# Why does a spalling crack settle at a fixed depth, and what film stress does it need?

A film of thickness $h$ with tensile stress $\sigma$ sits on a thick brittle substrate of the same modulus. In controlled spalling a crack is supposed to run parallel to the surface, 2.86 $h$ below the film, once $\sigma\sqrt h$ reaches 1.71 $K_{Ic}$. Where do these two numbers come from? I am happy to take the Suo–Hutchinson angle of 52.07° as given. And how do I apply the result to an epitaxial silicon–germanium stack on silicon, where the stress varies with depth?

## Answer

The depth follows from the condition that the crack tip is in pure opening, and the threshold from the energy released at that depth. The seven problems below derive both for a general stress profile, with the uniform film as a special case. The premises are these.

- Film and substrate are linearly elastic and isotropic, with the same Young's modulus $E$ and Poisson ratio $\nu$. Strains and rotations are small, and the substrate is infinitely deep.
- The coordinate $z$ is the depth below the free surface, $x$ points in the direction of crack advance, and $y$ runs along the crack front. Before cracking, the film $0<z<h$ carries the biaxial stress $\sigma_{xx}=\sigma_{yy}=\sigma(z)\ge0$, tension being positive. The substrate is unstressed.
- There is a single crack. It enters from a free edge, lies in the plane $z=d\ge h$, is much longer than $d$ and has traction-free faces. I call the strip above it the *arm*.
- The deformation caused by the crack is plane strain, with modulus $\bar E=E/(1-\nu^2)$. Forces and moments are per unit length of crack front.
- $K_I>0$ means opening. $K_{II}>0$ means that the arm's crack face slides in the $+x$ direction relative to the substrate's face.
- The crack keeps a straight path where $K_{II}=0$ (the criterion of local symmetry). It then advances if $K_I\ge K_{Ic}$, where $K_{Ic}$ is the toughness of the substrate, taken to be the same on all planes.

### Problem 1. Replace the film stress by loads on the arm

*Find the force and moment that produce the same crack-tip field as the residual stress.*

**Solution.** The residual stress exerts no traction on planes of constant $z$. Cutting along $z=d$ therefore changes nothing, provided the end of the arm is held by the tractions $\sigma(z)$. This state has no singularity at the tip.

The actual end is free, so we superpose the tractions $-\sigma(z)$ on it. The whole tip singularity belongs to this second state. By Saint-Venant's principle the tip of a long crack feels these tractions through their resultants, a compressive force $P$ and a moment $M$ about the arm's midplane $z=d/2$:

$$P=\int_0^h\sigma\,dz,\qquad M=\int_0^h\sigma\left(\frac d2-z\right)dz=P\left(\frac d2-\bar z\right).$$

Here

$$\bar z=\frac1P\int_0^h z\,\sigma\,dz$$

is the depth of the centroid of the stress. A positive $M$ shortens the top of the arm and curls it away from the substrate. For a uniform film,

$$P=\sigma h,\qquad \bar z=\frac h2,\qquad M=\frac{\sigma h\,(d-h)}{2}.$$

### Problem 2. Find the energy release rate

*Calculate the energy $G$ released per unit crack area, and examine its dependence on depth for a uniform film.*

**Solution.** Far from both the tip and the free end, the arm is a stretched and bent plate. Its change of stress $\Delta\sigma$ is linear in $z$ and must have the resultants $-P$ and $-M$:

$$\Delta\sigma(z)=-\frac Pd-\frac{12M}{d^3}\left(\frac d2-z\right).$$

The accompanying strain changes are $\Delta\varepsilon_{xx}=\Delta\sigma/\bar E$ and $\Delta\varepsilon_{yy}=0$, while $\sigma_{zz}$ stays zero. The elastic energy density thus changes by $(\sigma+\Delta\sigma/2)\,\Delta\sigma/\bar E$.

When a long crack advances, the field around its tip moves along unchanged. The net effect is to turn a length of intact material far ahead into the same length of arm far behind. A substrate of thickness $H$ would contribute an energy per area of order $P^2/(\bar EH)$, which vanishes as $H\to\infty$. Hence

$$G=-\frac1{\bar E}\int_0^d\left(\sigma+\frac{\Delta\sigma}{2}\right)\Delta\sigma\,dz .$$

The remaining stress $\sigma+\Delta\sigma$ has neither net force nor net moment, so its integral against any linear function of $z$ is zero. Since $\Delta\sigma$ is such a function, $\int\sigma\,\Delta\sigma\,dz=-\int\Delta\sigma^2dz$, and

$$G=\frac1{2\bar E}\int_0^d\Delta\sigma^2\,dz=\frac1{\bar E}\left(\frac{P^2}{2d}+\frac{6M^2}{d^3}\right).\tag{1}$$

The crack length does not appear, so the propagation is a steady state.

For a uniform film, put $u=h/d$. Then

$$G=\frac{\sigma^2h}{2\bar E}\,g(u),\qquad g(u)=u\left[1+3(1-u)^2\right].$$

Because $g'(u)=(2-3u)^2\ge0$, the release rate falls steadily as the crack goes deeper. It has no maximum inside the substrate that could single out a depth.

### Problem 3. Split the release rate into modes

*Show that one angle fixes both stress intensity factors.*

**Solution.** Define two quantities with the dimension of a stress intensity factor,

$$p=\frac{P}{\sqrt{2d}},\qquad m=\frac{\sqrt6\,M}{d^{3/2}}.$$

Irwin's plane-strain relation $G=(K_I^2+K_{II}^2)/\bar E$ turns (1) into

$$K_I^2+K_{II}^2=p^2+m^2.$$

The problem is linear and $d$ is its single length, so $(K_I,K_{II})$ is obtained from $(p,m)$ by a dimensionless matrix that does not depend on $d$. This matrix preserves the length of every vector and is therefore orthogonal.

Its first column, the response to a pure force, is a unit vector $(\cos\omega,\sin\omega)$. This defines the Suo–Hutchinson angle, which we take as given: $\omega$ = 52.07°. The second column is perpendicular to the first, so it equals $\pm(\sin\omega,-\cos\omega)$. A moment that curls the arm away from the substrate opens the crack, which selects the upper sign:

$$K_I=p\cos\omega+m\sin\omega,\qquad K_{II}=p\sin\omega-m\cos\omega.\tag{2}$$

Force and moment both open the crack, but they shear it in opposite senses.

### Problem 4. Find the steady depth

*Solve $K_{II}=0$, and show that a crack at a neighbouring depth turns towards the solution.*

**Solution.** Problem 1 gives

$$\frac mp=\frac{2\sqrt3\,M}{Pd}=\sqrt3\left(1-\frac{2\bar z}{d}\right),$$

so that

$$K_{II}=p\cos\omega\left[\tan\omega-\sqrt3\left(1-\frac{2\bar z}{d}\right)\right].$$

The bracket decreases monotonically with $d$. Since $\tan\omega$ = 1.283 is smaller than $\sqrt3$, it has one zero, at

$$d_*=2\lambda\bar z,\qquad \lambda=\frac{1}{1-\tan\omega/\sqrt3}=3.86.\tag{3}$$

This solution is admissible if $d_*\ge h$. For a uniform film $2\bar z=h$, and the crack lies at $d_*=\lambda h$ below the free surface. Its depth below the film is

$$d_*-h=(\lambda-1)\,h=2.86\,h.$$

The magnitude of the stress has dropped out, because it multiplies $p$ and $m$ alike.

For the direction of turning, use the Cotterell–Rice result for a short kink at a small angle $\theta$, counted positive towards the free surface. To first order in $\theta$, the shear intensity at the kink's tip is $K_{II}+K_I\theta/2$. It vanishes for

$$\theta=-\frac{2K_{II}}{K_I}.$$

A crack slightly shallower than $d_*$ has $K_{II}>0$ and turns downwards. A crack slightly deeper has $K_{II}<0$ and turns upwards. Both are steered towards $d_*$.

### Problem 5. Find the threshold stress

*Under what condition does the crack run at the depth $d_*$?*

**Solution.** At that depth $m=p\tan\omega$, and (2) gives

$$K_I=p\left(\cos\omega+\frac{\sin^2\omega}{\cos\omega}\right)=\frac{P}{\sqrt{2d_*}\,\cos\omega}.$$

Inserting (3),

$$K_I=\frac{P}{\kappa\sqrt{2\bar z}},\qquad \kappa=\sqrt{2\lambda}\,\cos\omega=1.71.\tag{4}$$

For a uniform film this is $K_I=0.586\,\sigma\sqrt h$. Steady spalling from a long starter crack therefore sets in at

$$\sigma\sqrt h=\kappa K_{Ic}=1.71\,K_{Ic}.$$

At a given stress, the film must be at least as thick as

$$h_c=\kappa^2\left(\frac{K_{Ic}}{\sigma}\right)^2.$$

The thinnest substrate layer that a uniform film with this stress can remove in steady spalling is then $(\lambda-1)h_c=8.34\,(K_{Ic}/\sigma)^2$. Halving that layer takes a stress larger by the factor $\sqrt2$.

### Problem 6. Find the stress in a silicon–germanium stack

*An epitaxial $\mathrm{Si}_{1-\xi}\mathrm{Ge}_\xi$ stack of total thickness $h$ lies on (001) silicon. In its lower half, a graded buffer, $\xi$ rises linearly from zero at the substrate to $\xi_0$ = 0.8. Its upper half is a uniform cap with $\xi=\xi_0$. Find $\sigma(z)$ after cooling from growth.*

*Treat the stack as a model with these assumptions. It is stress-free at the growth temperature, any lattice misfit being fully relaxed there. It then cools elastically through an assumed $\Delta T$ = 700 K. The expansion coefficient is independent of temperature and linear in $\xi$. The common isotropic modulus of the whole body is chosen to reproduce the biaxial modulus of the cap, which is interpolated linearly between silicon and germanium.*

*Use these compiled values:*

| | $C_{11}$ (GPa) | $C_{12}$ (GPa) | $\alpha$ at 293 K (ppm/K) |
|---|---|---|---|
| Si | 165.64 | 63.94 | 2.6 |
| Ge | 129 | 48 | 5.7 |

*The elastic constants are from Oses 2018 (Si) and Råsander 2015 (Ge), and the linear expansion coefficients $\alpha$ from Kaye and Laby.*

**Solution.** For an equal in-plane strain $\varepsilon$ in a cubic (001) layer, the condition $\sigma_{zz}=0$ gives $\varepsilon_{zz}=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is then $B\varepsilon$, with the biaxial modulus

$$B=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This is 180 GPa for silicon and 141 GPa for germanium. The interpolated value for the cap is $B$ = 149 GPa.

Germanium has the larger expansion coefficient, so a free alloy layer would shrink more on cooling than the substrate does. The deep substrate prevents this and leaves the stack in tension. In the cap the elastic strain is

$$\varepsilon_0=\xi_0\,(\alpha_{\rm Ge}-\alpha_{\rm Si})\,\Delta T,$$

which amounts to 0.174 %, and the stress is $\sigma_0=B\varepsilon_0$ = 259 MPa. With a common modulus the stress is proportional to the local germanium fraction:

$$\sigma(z)=\begin{cases}\sigma_0, & 0<z<h/2,\\ 2\sigma_0\,(1-z/h), & h/2<z<h.\end{cases}$$

### Problem 7. Spall the stack

*With an assumed substrate toughness of $K_{Ic}$ = 0.8 MPa m$^{1/2}$, find the crack depth and the critical thickness of the model stack. Decide whether stacks of 10 µm and 50 µm sustain spalling.*

**Solution.** Adding the contributions of cap and buffer,

$$P=\sigma_0h\left(\frac12+\frac14\right)=\frac34\,\sigma_0h,\qquad \int_0^h z\,\sigma\,dz=\sigma_0h^2\left(\frac18+\frac16\right)=\frac7{24}\,\sigma_0h^2.$$

Therefore $2\bar z=7h/9$, and (3) gives

$$d_*=\frac79\,\lambda h=3.00\,h.$$

This exceeds $h$, so the crack lies in the silicon, 2.00 $h$ below the stack. It is shallower than for a uniform film of equal thickness, because grading moves the centroid of the stress towards the surface.

The condition $K_{II}=0$ that fixes both depths is seen in the plot of $K_{II}/K_I$ from (2) against $d/h$, with $\omega$ = 52.07°; the ratio does not depend on the magnitude of the stress. It passes through zero at $d_*=3.00\,h$ for the graded stack and at $d_*=3.86\,h$ for the uniform film. In both cases it is positive for a shallower crack, which turns downwards, and negative for a deeper one, which turns upwards.

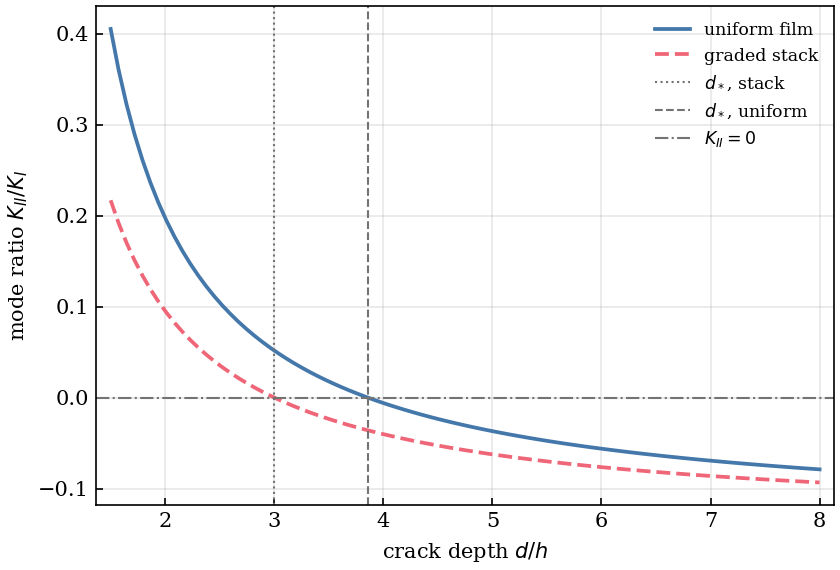

Equation (4) becomes $K_I=9\sigma_0\sqrt h/(4\sqrt7\,\kappa)$, and the threshold is

$$\sigma_0\sqrt h=\frac{4\sqrt7}{9}\,\kappa K_{Ic}=2.01\,K_{Ic}.$$

The critical thickness of the model stack is thus 38.5 µm. A uniform film with the cap's stress would need 27.9 µm. The three stack thicknesses compare as follows.

| $h$ (µm) | $d_*-h$ (µm) | $K_I$ (MPa m$^{1/2}$) | Steady spalling |
|---|---|---|---|
| 10.0 | 20.0 | 0.408 | no |
| 38.5 | 77.1 | 0.800 | at threshold |
| 50.0 | 100 | 0.911 | yes |

Since $K_I$ is proportional to $\Delta T$ while $d_*$ is independent of it, the thickest of these stacks reaches the threshold after cooling by 615 K. From that point on, a long starter crack at the steady depth runs through the model substrate and lifts off the stack together with 100 µm of silicon.